\section*{Active concentration under mass-action clustering}

Let $m\ge 2$ active dopant atoms combine into one inactive cluster, in local equilibrium and at fixed activities of all other reaction partners. The total dopant concentration $C_T$ and the active concentration $C_A$ then obey
\begin{equation}
C_T=C_A+mK\,C_A^{\,m},
\label{eq:main}
\end{equation}
and for growing $C_T$ the active part approaches $(C_T/(mK))^{1/m}$. This is a slow rise without an upper limit. The derivation below starts from the free energy of the layer, using boron in silicon with a fixed supersaturation of self-interstitials as its setting.

\subsection*{Premises and conventions}

All concentrations are numbers per volume. $C_A$ counts isolated, ionised dopant atoms, $C_m$ counts clusters (not the atoms in them), and $C_T$ counts all dopant atoms. The premises are:
\begin{enumerate}
\item The layer is uniform, has temperature $T$ and contains a fixed $C_T$. Each dopant atom is either isolated and active or part of a cluster with exactly $m$ dopant atoms.
\item Isolated atoms and clusters are dilute: their concentrations are small compared with the densities $N_A$ and $N_m$ of the positions and orientations open to them. Apart from the clustering reaction they do not interact.
\item An active atom is a singly ionised acceptor $A^-$. A cluster is neutral and contains $r\ge 0$ self-interstitials $I$, which are neutral before they are bound.
\item Clustering is fast enough to reach equilibrium at the prevailing interstitial concentration, which is held at a fixed supersaturation $S=C_I/C_I^*$. Here $C_I$ refers to neutral interstitials and $C_I^*$ is its value in equilibrium with the crystal.
\item The Fermi level $E_F$ is held fixed as $C_T$ varies. Co-dopants that take no part in clustering adjust the net doping to this end.
\end{enumerate}

Premise 5 is needed because of charge conservation. A neutral cluster made from $m$ negative acceptors must take up $m$ holes, so the reaction is
\begin{equation}
m\,A^- + m\,h^+ + r\,I \;\rightleftharpoons\; A_mI_r .
\label{eq:reaction}
\end{equation}
The hole activity therefore enters the equilibrium in the same way as the interstitial supersaturation. Both can be absorbed in one constant $K$ when both are fixed.

\subsection*{Free energy of the dilute layer}

Consider $n$ identical objects in a volume $V$ with $NV$ available positions. For $n\ll NV$ the number of arrangements is
\begin{equation}
W=\frac{(NV)^n}{n!}.
\end{equation}
With Stirling's formula $\ln n!\simeq n\ln n-n$ for large $n$, and with $C=n/V$, the configurational entropy per volume is
\begin{equation}
\frac{k_B\ln W}{V}=-k_B C\left[\ln\frac{C}{N}-1\right].
\end{equation}
Let $g_A$ and $g_m$ be the free energies of one isolated acceptor and one cluster, without this configurational part. The two dopant species then contribute
\begin{equation}
f=\sum_{j=A,m} C_j\left[g_j+k_BT\left(\ln\frac{C_j}{N_j}-1\right)\right]
\end{equation}
to the free energy per volume.

Forming a cluster also takes $r$ interstitials and $m$ holes from their reservoirs. These have the chemical potentials $\mu_I$ and $\mu_h$, so the reservoirs lose the free energy $r\mu_I+m\mu_h$ per cluster. The quantity to be minimised is
\begin{equation}
\omega=f-C_m\,(r\mu_I+m\mu_h),
\qquad C_A=C_T-mC_m .
\label{eq:omega}
\end{equation}
The electrostatic potential is uniform and is set to zero. Another choice would shift the energies of $m$ acceptors and $m$ holes by opposite amounts and leave the reaction unchanged.

\subsection*{From the minimum to mass action}

The derivative of $C[g+k_BT(\ln(C/N)-1)]$ with respect to $C$ is $g+k_BT\ln(C/N)$. Since $dC_A/dC_m=-m$, the derivative of \eqref{eq:omega} is
\begin{equation}
\frac{d\omega}{dC_m}
=g_m+k_BT\ln\frac{C_m}{N_m}
-m\left[g_A+k_BT\ln\frac{C_A}{N_A}\right]
-r\mu_I-m\mu_h .
\label{eq:first}
\end{equation}
Differentiating once more gives
\begin{equation}
\frac{d^2\omega}{dC_m^2}
=k_BT\left(\frac{1}{C_m}+\frac{m^2}{C_A}\right)>0 .
\end{equation}
The first derivative tends to $-\infty$ for $C_m\to0$ and to $+\infty$ for $C_m\to C_T/m$, where $C_A\to0$. It increases between these ends, so it has one zero, and this zero is the minimum of $\omega$. Setting \eqref{eq:first} to zero yields
\begin{equation}
\ln\left[\frac{C_m}{N_m}\left(\frac{N_A}{C_A}\right)^m\right]
=\frac{m g_A-g_m+r\mu_I+m\mu_h}{k_BT}.
\label{eq:log}
\end{equation}

The reservoir terms are now written as activities. Dilute interstitials have
\begin{equation}
\mu_I=\mu_I^*+k_BT\ln S,
\end{equation}
where $\mu_I^*$ belongs to $C_I^*$. Adding a hole removes an electron at the Fermi level, so $\mu_h=-E_F$. With the intrinsic level $E_i$ as reference,
\begin{equation}
\mu_h=-E_i+k_BT\ln a_h,
\qquad a_h=\exp\frac{E_i-E_F}{k_BT}.
\end{equation}
For carriers with Boltzmann statistics $a_h=p/n_i$, where $p$ is the hole concentration and $n_i$ the intrinsic concentration. Define the binding free energy of the cluster at $S=1$ and $a_h=1$ by
\begin{equation}
B=m g_A+r\mu_I^*-mE_i-g_m .
\end{equation}
A positive $B$ favours the cluster. Exponentiating \eqref{eq:log} gives the law of mass action,
\begin{equation}
C_m=K C_A^{\,m},
\qquad
K=\frac{N_m}{N_A^{\,m}}\,e^{B/k_BT}\,S^{\,r}a_h^{\,m}.
\label{eq:K}
\end{equation}
At fixed $T$, $S$ and $a_h$ the factor $K$ does not depend on $C_T$. Its dimension is concentration to the power $1-m$. Each cluster holds $m$ dopant atoms, so atom balance reads $C_T=C_A+mC_m$. Inserting \eqref{eq:K} gives \eqref{eq:main}.

\subsection*{One scale and one solution}

The two terms of \eqref{eq:main} are equal when $mKC_A^{\,m-1}=1$. This defines the concentration
\begin{equation}
C_*=(mK)^{-1/(m-1)} .
\end{equation}
With $x=C_A/C_*$ and $t=C_T/C_*$, division of \eqref{eq:main} by $C_*$ leaves
\begin{equation}
t=x+x^m .
\label{eq:scaled}
\end{equation}
The right side increases steadily from zero to infinity for $x\ge0$, so each total concentration has one active concentration. At $x=1$ one has $t=2$. Thus $C_*$ is the active concentration at which half of the dopant atoms are clustered, and the corresponding total is $2C_*$.

For three dopant atoms per cluster the solution is explicit. Put $x=(2/\sqrt3)\sinh\theta$ and use $\sinh3\theta=4\sinh^3\theta+3\sinh\theta$. Then
\begin{equation}
x+x^3=\frac{2}{3\sqrt3}\left(4\sinh^3\theta+3\sinh\theta\right)
=\frac{2}{3\sqrt3}\sinh3\theta ,
\end{equation}
and equating this to $t$ gives
\begin{equation}
x=\frac{2}{\sqrt3}\,
\sinh\left[\frac13\,\mathrm{arsinh}\left(\frac{3\sqrt3}{2}\,t\right)\right].
\label{eq:cubic}
\end{equation}

\subsection*{Low and high total concentration}

Equation \eqref{eq:scaled} gives $x<t$ for $t>0$, and therefore $x=t-x^m>t-t^m$. Together,
\begin{equation}
t-t^m<x<t .
\label{eq:low}
\end{equation}
For $t\to0$ the ratio $x/t$ tends to one, because $m\ge2$: the dopant is then almost fully active.

For $t\to\infty$ the solution $x$ also grows without bound, since a bounded $x$ would keep $x+x^m$ bounded. Factor out the larger term and take the $m$th root:
\begin{equation}
t^{1/m}=x\left(1+x^{1-m}\right)^{1/m}.
\label{eq:root}
\end{equation}
The bracket tends to one, so $x/t^{1/m}\to1$. Returning to concentrations with $C_*^{\,(m-1)/m}=(mK)^{-1/m}$ gives
\begin{equation}
C_A\;\to\;C_A^{\infty}=\left(\frac{C_T}{mK}\right)^{1/m},
\label{eq:asym}
\end{equation}
where the arrow means that the ratio of the two sides tends to one.

The error of this form can be bounded. Bernoulli's inequality gives $(1+u)^{1/m}\le1+u/m$ for $u\ge0$. With $u=x^{1-m}$, \eqref{eq:root} implies
\begin{equation}
0<1-\frac{C_A}{C_A^{\infty}}
<\frac1m\left(\frac{C_*}{C_A}\right)^{m-1}.
\label{eq:bound}
\end{equation}
The asymptotic form thus lies above the true active concentration. Expanding \eqref{eq:root} to first order in $u$ gives the leading difference,
\begin{equation}
t^{1/m}-x\simeq\frac{x^{2-m}}{m}\simeq\frac{t^{(2-m)/m}}{m}
\qquad(t\to\infty).
\label{eq:corr}
\end{equation}

\subsection*{Slow rise and strict saturation}

Let $\phi=mC_m/C_T$ be the clustered fraction of the dopant atoms. In scaled form $\phi=x^m/(x+x^m)$. Logarithmic differentiation of \eqref{eq:scaled} yields
\begin{equation}
\frac{d\ln C_T}{d\ln C_A}
=\frac{x+mx^m}{x+x^m}
=1+(m-1)\phi .
\end{equation}
The local exponent of the activation curve is the reciprocal,
\begin{equation}
s=\frac{d\ln C_A}{d\ln C_T}=\frac{1}{1+(m-1)\phi}.
\label{eq:slope}
\end{equation}
It falls from $1$ at low concentration towards $1/m$ at high concentration, without reaching zero. In the high limit, doubling $C_A$ requires a factor $2^m$ in $C_T$.

A strict saturation follows from a further limit, $m\to\infty$ at fixed $C_*$ and fixed $t$. For $t<1$, \eqref{eq:low} gives $x\to t$. For $t\ge1$, the bound $x<t^{1/m}$ keeps the limiting values of $x$ at or below one. Suppose that $x$ stayed below some number $b<1$ for arbitrarily large $m$. Then $x^m$ would vanish along that sequence and \eqref{eq:scaled} would force $x\to t\ge1$, a contradiction. Hence
\begin{equation}
\lim_{m\to\infty}C_A=\min(C_T,C_*) .
\end{equation}
For finite $m$ this sharp corner is replaced by the continuous decrease of $s$ in \eqref{eq:slope}.

\subsection*{What the fixed activities do}

Equation \eqref{eq:K} shows how a different, again fixed, supersaturation changes the result. At constant $C_T$, $T$ and $a_h$, differentiate \eqref{eq:main} with $d\ln K=r\,d\ln S$:
\begin{equation}
0=\left(C_A+m^2KC_A^{\,m}\right)d\ln C_A
+rmKC_A^{\,m}\,d\ln S .
\end{equation}
Division by $C_T$ gives
\begin{equation}
\left(\frac{\partial\ln C_A}{\partial\ln S}\right)_{C_T}
=-\frac{r\phi}{1+(m-1)\phi}.
\label{eq:S}
\end{equation}
If the cluster binds interstitials, a larger supersaturation lowers the active concentration. The exponent approaches $-r/m$ when nearly all atoms are clustered.

The hole activity needs the same care. Remove the co-doping of premise 5 and let the acceptors set the Fermi level. For Boltzmann carriers, neutrality $p-n=C_A$ and $pn=n_i^2$ give
\begin{equation}
p=\frac{C_A}{2}+\sqrt{\frac{C_A^2}{4}+n_i^2}.
\end{equation}
Let $K_1$ be the value of $K$ at $a_h=1$. The atom balance becomes
\begin{equation}
C_T=C_A+mK_1\left(\frac{p}{n_i}\right)^m C_A^{\,m}.
\label{eq:self}
\end{equation}
For $C_A\ll n_i$ one has $p\to n_i$, and \eqref{eq:main} returns with $K=K_1$. For $C_A\gg n_i$ one has $p\to C_A$. The clustered part then grows as $C_A^{\,2m}$, and at high total concentration
\begin{equation}
C_A\to\left(\frac{n_i^{\,m}C_T}{mK_1}\right)^{1/(2m)} .
\end{equation}
The exponent $1/m$ thus belongs to fixed hole activity, and $1/(2m)$ to acceptors that supply the holes themselves.

\subsection*{Cluster size from two layers}

Equation \eqref{eq:main} can be rearranged as
\begin{equation}
\ln(C_T-C_A)=\ln(mK)+m\ln C_A ,
\end{equation}
with the concentrations expressed in one common unit and $K$ in the matching unit. Two layers 1 and 2 with the same $K$ and different totals therefore determine the cluster size:
\begin{equation}
m=\frac{\ln\left[(C_{T2}-C_{A2})/(C_{T1}-C_{A1})\right]}
{\ln\left(C_{A2}/C_{A1}\right)} .
\label{eq:extract}
\end{equation}
This uses the inactive concentration and holds at any clustered fraction between zero and one. The slope of $\ln C_A$ against $\ln C_T$ is $s$, whose reciprocal equals $m$ only in the limit $\phi\to1$.

\subsection*{Illustration: boron in silicon at 850 $^\circ$C}

Take three model layers of boron in silicon, annealed at $T=$ (850 + 273.15) K $=$ 1123.15 K. The cluster is assumed to contain $m=$ 3 boron atoms and $r=$ 1 interstitial. The other assumed parameters are a binding free energy $B=$ 1.0 eV, equal position densities $N_A=N_m=$ 5 × 10²² cm$^{-3}$, a supersaturation $S=$ 100 and a hole activity $a_h=$ 1. Inert donors with a concentration equal to the final $C_A$ provide this hole activity: neutrality then requires $p=n=n_i$.

With these values \eqref{eq:K} becomes
\begin{equation}
K=\frac{S\,a_h^3}{N_A^2}\,e^{B/k_BT}.
\end{equation}
The result is $K=$ 1.23 × 10⁻³⁹ cm$^6$. The scale $C_*=(mK)^{-1/(m-1)}$ is 1.65 × 10¹⁹ cm$^{-3}$, so half of the boron is clustered at a total of 3.29 × 10¹⁹ cm$^{-3}$. Equation \eqref{eq:cubic} gives $C_A$, \eqref{eq:asym} gives $C_A^\infty$, and \eqref{eq:slope} gives $s$:

\begin{center}
\begin{tabular}{lllll}
\hline
$C_T$ (cm$^{-3}$) & $C_A$ (cm$^{-3}$) & $C_A^\infty$ (cm$^{-3}$) & $C_A/C_T$ & $s$ \\
\hline
10¹⁹ & 8.07 × 10¹⁸ & 1.39 × 10¹⁹ & 0.807 & 0.721 \\
10²⁰ & 2.71 × 10¹⁹ & 3.01 × 10¹⁹ & 0.271 & 0.407 \\
10²¹ & 6.33 × 10¹⁹ & 6.47 × 10¹⁹ & 0.0633 & 0.348 \\
\hline
\end{tabular}
\end{center}

In the first layer the asymptotic form exceeds the total concentration and cannot be used; this happens whenever $C_T<C_*$, because then $t^{1/m}>t$. In the third layer it lies above $C_A$ by 2.21 percent of $C_A$.

The total concentration $C_T$ is varied from 1.00 × 10¹⁸ to 10²¹ cm$^{-3}$ in the figure, with $m=$ 3, $r=$ 1, $T=$ 1123.15 K, $S=$ 100, $a_h=$ 1 and the other parameters of the illustration held fixed. The active concentration $C_A$ follows the line of full activation at low $C_T$ and bends over towards $C_A^\infty$ at high $C_T$, where it continues to rise. The two limiting lines cross at $C_T=C_*$, and $C_A$ stays below both.

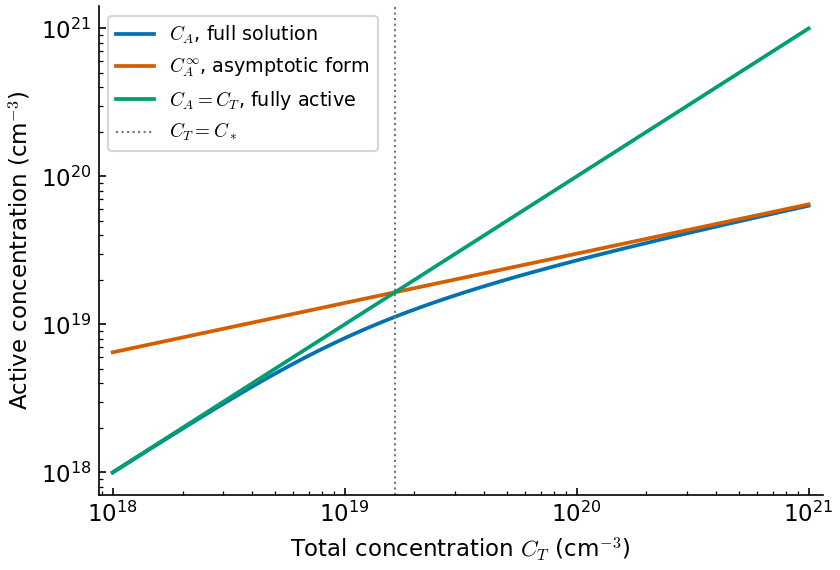

From the second to the third layer the total rises by a factor of 10, while the active concentration rises by a factor of 2.34. The limiting law would give 2.15. The actual factor is larger because $s$ remains above $1/3$. The active concentration of this model thus continues to rise, although its share of the total falls from 27.1 to 6.33 percent.